\section*{Coagulation of charged grains in the free molecular regime}

\subsection*{Conventions and premises}

Grains are spheres of radius $a$ and mass density $\rho$. The charge of a grain is $Ze$, where $e>0$ and $Z$ is an integer of either sign. The number densities of grains, positive ions and electrons are $n_d$, $n_i$ and $n_e$; $T$ is the common temperature of gas, grains and ions, and $T_e$ is that of the electrons. The following premises are used.

\begin{enumerate}
\item Grain velocities are independent and Maxwellian at $T$. Two grains approach each other ballistically over the whole range of their interaction.
\item The interaction is the unscreened Coulomb potential of two fixed charges. Image and polarization forces are left out.
\item Grains stick at every contact and merge into one sphere. The grain volume per unit volume of plasma, $\phi$, is constant.
\item At each instant all grains have the same radius.
\item Ions are singly charged, there are no negative ions, the plasma is quasi-neutral, and $n_i$ is held constant.
\item Grain charges change by capture of electrons and ions, and this is fast enough to keep the charge distribution stationary while the grains grow.
\end{enumerate}

\subsection*{Results}

\textbf{Kernel.} Grains 1 and 2, with reduced mass $\mu=m_1m_2/(m_1+m_2)$, collide $n_1n_2K$ times per unit volume and time, where
\begin{equation}
K=\pi(a_1+a_2)^2\sqrt{\frac{8k_BT}{\pi\mu}}\;G\!\left(\frac{U}{k_BT}\right),\qquad
U=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0(a_1+a_2)},
\label{kernel}
\end{equation}
\begin{equation}
G(x)=e^{-x}\quad(x\ge 0),\qquad G(x)=1+|x|\quad(x<0).
\label{G}
\end{equation}

\textbf{Growth law.} Let $f_k$ be the fraction of grains with charge number $k$, and let $\ell=e^2/(4\pi\varepsilon_0k_BT)$. Then
\begin{equation}
\frac{da}{dt}=S\,\frac{\phi}{\pi}\sqrt{\frac{3k_BT}{\rho}}\;a^{-3/2},\qquad
S=\sum_{j,k}f_jf_k\,G\!\left(\frac{jk\,\ell}{2a}\right).
\label{growth}
\end{equation}
For neutral grains $S=1$, and with $a=a_0$ at $t=0$
\begin{equation}
a^{5/2}=a_0^{5/2}+\frac{5\phi}{2\pi}\sqrt{\frac{3k_BT}{\rho}}\;t,\qquad n_d=\frac{3\phi}{4\pi a^3}.
\label{law}
\end{equation}
At late times $a\propto t^{2/5}$ and $n_d\propto t^{-6/5}$.

\textbf{Quenching.} All grains can be negative only if $n_d\le n_i$. When they are all negative,
\begin{equation}
S\le e^{-\ell/(2a)} .
\label{bound}
\end{equation}
How far $S$ has dropped at a given $n_d/n_i$ follows from the charge distribution \eqref{minus}--\eqref{neutrality}.

\subsection*{Proof of the kernel}

\textbf{Contact condition.} Let the relative speed at large distance be $v$, the impact parameter $b$, the energy $E=\mu v^2/2$, and $s=a_1+a_2$. The potential energy at distance $r$ is $Us/r$. The angular momentum is $\mu vb$, so its centrifugal energy is $Eb^2/r^2$. With $\xi=s/r$, the kinetic energy of the radial motion is
\begin{equation}
E_r(\xi)=E-U\xi-E\frac{b^2}{s^2}\,\xi^2 .
\label{radial}
\end{equation}
The pair moves from $\xi=0$ towards contact at $\xi=1$, and gets there if $E_r$ stays positive on the way. For $b>0$ the function $E_r$ is concave in $\xi$, and $E_r(0)=E>0$. A concave function lies above its chord, so $E_r(1)>0$ ensures $E_r>0$ on the whole interval. If $E_r(1)<0$, contact is forbidden. This argument holds for both signs of $U$. The limiting impact parameter follows from $E_r(1)=0$, and the cross section is
\begin{equation}
\sigma(E)=\pi b_{\max}^2=\pi s^2\left(1-\frac{U}{E}\right)\quad\text{for }E>U,
\label{sigma}
\end{equation}
and $\sigma=0$ for $E<U$. For $U\le0$ every positive energy contributes.

\textbf{Thermal average.} Each component of the relative velocity is the difference of two independent Gaussian variables. Its variance is $k_BT/m_1+k_BT/m_2=k_BT/\mu$. The relative velocity is therefore Maxwellian with mass $\mu$, and
\begin{equation}
K=\langle v\sigma\rangle=4\pi\left(\frac{\mu}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3\,\sigma\,e^{-\mu v^2/(2k_BT)}\,dv .
\end{equation}
From $v^2=2E/\mu$ and $v\,dv=dE/\mu$ one has $v^3dv=2E\,dE/\mu^2$. Insert \eqref{sigma} and set $\epsilon=E/k_BT$, $x=U/k_BT$:
\begin{equation}
K=\pi s^2\sqrt{\frac{8k_BT}{\pi\mu}}\int_{\max(x,0)}^{\infty}(\epsilon-x)\,e^{-\epsilon}\,d\epsilon .
\label{integral}
\end{equation}
For $x\ge0$ the shift $\epsilon=x+\epsilon'$ turns the integral into $e^{-x}\int_0^\infty\epsilon'e^{-\epsilon'}d\epsilon'=e^{-x}$. For $x<0$ the lower limit is zero and the integral is $1-x=1+|x|$. This is \eqref{kernel} with \eqref{G}.

\subsection*{Proof of the growth law}

\textbf{Equal grains.} For $a_1=a_2=a$ the reduced mass is $m/2$ with $m=4\pi\rho a^3/3$. The neutral kernel becomes
\begin{equation}
K_0=4\pi a^2\sqrt{\frac{16k_BT}{\pi m}}=8\sqrt{\frac{3k_BT\,a}{\rho}} .
\label{K0}
\end{equation}
A pair with charge numbers $j$ and $k$ has $U/k_BT=jk\ell/(2a)$, so its kernel is $K_0G(jk\ell/2a)$.

\textbf{Loss of grains.} Summing $f_jf_kn_d^2K_0G$ over all $j$ and $k$ counts each collision twice. Each collision turns two grains into one, so
\begin{equation}
\frac{dn_d}{dt}=-\frac12\,S K_0\,n_d^2 .
\label{loss}
\end{equation}
Since $n_da^3$ is constant, $dn_d/dt=-(3n_d/a)\,da/dt$, and hence
\begin{equation}
\frac{da}{dt}=\frac{a}{6}\,SK_0n_d
=\frac a6\,S\cdot8\sqrt{\frac{3k_BTa}{\rho}}\cdot\frac{3\phi}{4\pi a^3}.
\end{equation}
The numerical factors combine to $1/\pi$ and the powers of $a$ to $a^{-3/2}$, which gives \eqref{growth}. With $S=1$, multiplication by $\frac52a^{3/2}$ makes the left side $d(a^{5/2})/dt$ and the right side a constant. Integration gives \eqref{law}. Once the term in $t$ dominates, the exponents are $2/5$ for $a$ and $-3\times2/5=-6/5$ for $n_d$.

\textbf{Grains of unequal size.} The exponents survive if premise 4 is replaced by a size distribution of constant shape. Written in grain volumes $V$, the neutral kernel is proportional to
\begin{equation}
\left(V_1^{1/3}+V_2^{1/3}\right)^2\left(\frac1{V_1}+\frac1{V_2}\right)^{1/2},
\end{equation}
which is homogeneous of degree $2/3-1/2=1/6$. The mean volume is $\phi/n_d$. For a constant shape the average kernel is then $C(\phi/n_d)^{1/6}$, with a constant $C$ that is assumed finite, and
\begin{equation}
\frac{dn_d}{dt}=-\frac C2\,\phi^{1/6}n_d^{11/6}\quad\Longrightarrow\quad
n_d^{-5/6}=n_d(0)^{-5/6}+\frac{5C}{12}\,\phi^{1/6}t .
\label{similar}
\end{equation}
Again $n_d\propto t^{-6/5}$ at late times, and the mean volume grows as $t^{6/5}$.

\subsection*{Proof of the quenching condition}

Quasi-neutrality reads $n_i+n_d\sum_kkf_k=n_e$. With the mean number of negative charges per grain, $\bar N=-\sum_kkf_k$, it becomes
\begin{equation}
n_e+n_d\bar N=n_i .
\label{qn}
\end{equation}
If all grains are negative, then $\bar N\ge1$ and $n_d\le n_d\bar N=n_i-n_e\le n_i$. While $n_d>n_i$, some grains are therefore neutral or positive, and these meet negative grains without a barrier. If all grains are negative, every pair has $jk\ge1$. Since $G$ decreases for positive argument, each term of $S$ has $G\le e^{-\ell/(2a)}$, which proves \eqref{bound}.

\textbf{Charge distribution.} Electrons and ions are point particles much lighter than a grain, so \eqref{kernel} gives their capture coefficients with $s=a$, with $\mu$ replaced by the light mass, and with the temperature of the captured species. Let
\begin{equation}
\eta=\frac{\ell}{a},\qquad \theta=\eta\,\frac{T}{T_e},\qquad \delta=\sqrt{\frac{T\,m_e}{T_e\,m_i}} .
\end{equation}
On a grain of charge number $k$ the coefficients are $K_e(k)=K_e(0)\,G(-k\theta)$ and $K_i(k)=K_i(0)\,G(k\eta)$, with $K_i(0)/K_e(0)=\delta$.

Captures change $k$ by one. In a stationary distribution the net flow between $k$ and $k-1$ is the same for all $k$. For $k\to\infty$ it vanishes, because $K_e(k)$ grows linearly, a finite mean charge requires $kf_k\to0$, and $K_i(k-1)\to0$. The flow is therefore zero everywhere:
\begin{equation}
f_k\,n_eK_e(k)=f_{k-1}\,n_iK_i(k-1).
\label{balance}
\end{equation}
With $y=n_eK_e(0)/[n_iK_i(0)]=n_e/(n_i\delta)$, repeated use of \eqref{balance} from $k=0$ downwards and upwards gives, for $N,M\ge1$,
\begin{equation}
\frac{f_{-N}}{f_0}=\prod_{j=1}^{N}\frac{y\,e^{-(j-1)\theta}}{1+j\eta},
\label{minus}
\end{equation}
\begin{equation}
\frac{f_{M}}{f_0}=\prod_{j=1}^{M}\frac{e^{-(j-1)\eta}}{y\,(1+j\theta)} .
\label{plus}
\end{equation}
Division of \eqref{qn} by $n_i$ fixes $y$:
\begin{equation}
\delta\,y+\frac{n_d}{n_i}\,\bar N(y)=1 .
\label{neutrality}
\end{equation}
The solution is unique. Since $f_k$ depends on $y$ through $y^{-k}$ and the normalization, $d\bar N/d\ln y$ equals the variance of $k$, which is positive. The left side of \eqref{neutrality} thus increases with $y$. It is below 1 for $y\to0$, where positive grains prevail and $\bar N<0$, and it grows without limit for $y\to\infty$.

\subsection*{Illustration: carbon nanoparticles in an acetylene discharge}

Consider a model discharge at $T=$ 300 K in which the positive ion is C$_2$H$_2^+$ with a mass of 26.04 amu. Its other parameters are assumed: $k_BT_e=$ 3 eV, $n_i=$ 10¹⁶ m$^{-3}$, $\phi=$ 5 × 10⁻⁹, a grain density $\rho=$ 1500 kg\,m$^{-3}$, and an initial radius $a_0=$ 1 nm.

The initial grain density is 1.19 × 10¹⁸ m$^{-3}$, which exceeds $n_i$. It has fallen to $n_i$ when the radius is
\begin{equation}
a_c=\left(\frac{3\phi}{4\pi n_i}\right)^{1/3},
\end{equation}
that is, 4.92 nm. By \eqref{law}, neutral grains reach this radius after 0.146 s. The length $\ell$ is 55.7 nm. For two grains of radius $a_c$ with one elementary charge each, $G$ is 0.00350 for like signs and 6.66 for opposite signs.

The factor $S$ follows from \eqref{minus}--\eqref{neutrality}, with charge numbers from $-$30 to 4 included in the sums. At constant $\phi$ the radius is $a=a_c(n_d/n_i)^{-1/3}$. The last column is the growth time $a/(da/dt)$ from \eqref{growth}.

\begin{center}
\begin{tabular}{cccccc}
$n_d/n_i$ & $a$ (nm) & $\bar N$ & $f_0$ & $S$ & growth time (s)\\
\hline
3 & 3.41 & 0.332 & 0.601 & 1.33 & 0.112\\
1 & 4.92 & 0.994 & 0.333 & 0.840 & 0.442\\
0.3 & 7.36 & 3.29 & 0.0291 & 0.0807 & 12.5\\
0.1 & 10.6 & 9.66 & 1.11 × 10⁻⁵ & 2.91 × 10⁻⁵ & 8.68 × 10⁴
\end{tabular}
\end{center}

In the first row $S$ exceeds 1. Pairs of opposite sign cause this, since $G\le1$ for all other pairs. In the same row a singly positive grain captures electrons 9.5 times as fast as it meets other grains, in keeping with premise 6.

At $n_d=n_i$ there is on average about one negative charge per grain, but these charges are unevenly shared. The neutral fraction $f_0$ is still large enough to keep $S$ above one half. As $n_d$ falls further, the neutral fraction collapses and the Coulomb barrier closes the remaining channels. Between $n_d=n_i$ and $n_d=n_i/10$ the factor $S$ drops by a factor of 2.9 × 10⁴. In this model the $t^{2/5}$ growth is thus quenched within the decade of grain density just below $n_i$.

The density ratio $n_d/n_i$ is the varied parameter in the plot of the growth time, with $T=$ 300 K, $k_BT_e=$ 3 eV, $n_i=$ 10¹⁶ m$^{-3}$, $\phi=$ 5 × 10⁻⁹ and $\rho=$ 1500 kg\,m$^{-3}$ held fixed. The points are the charged grains of the table, and the line is the law \eqref{growth} with $S=1$. The points stay close to the line down to $n_d=n_i$ and rise far above it at lower grain densities.

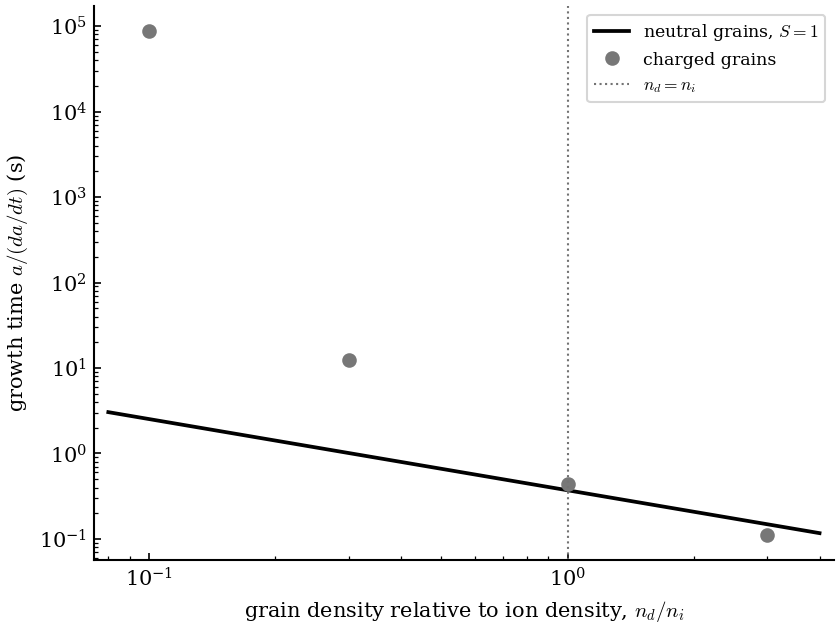

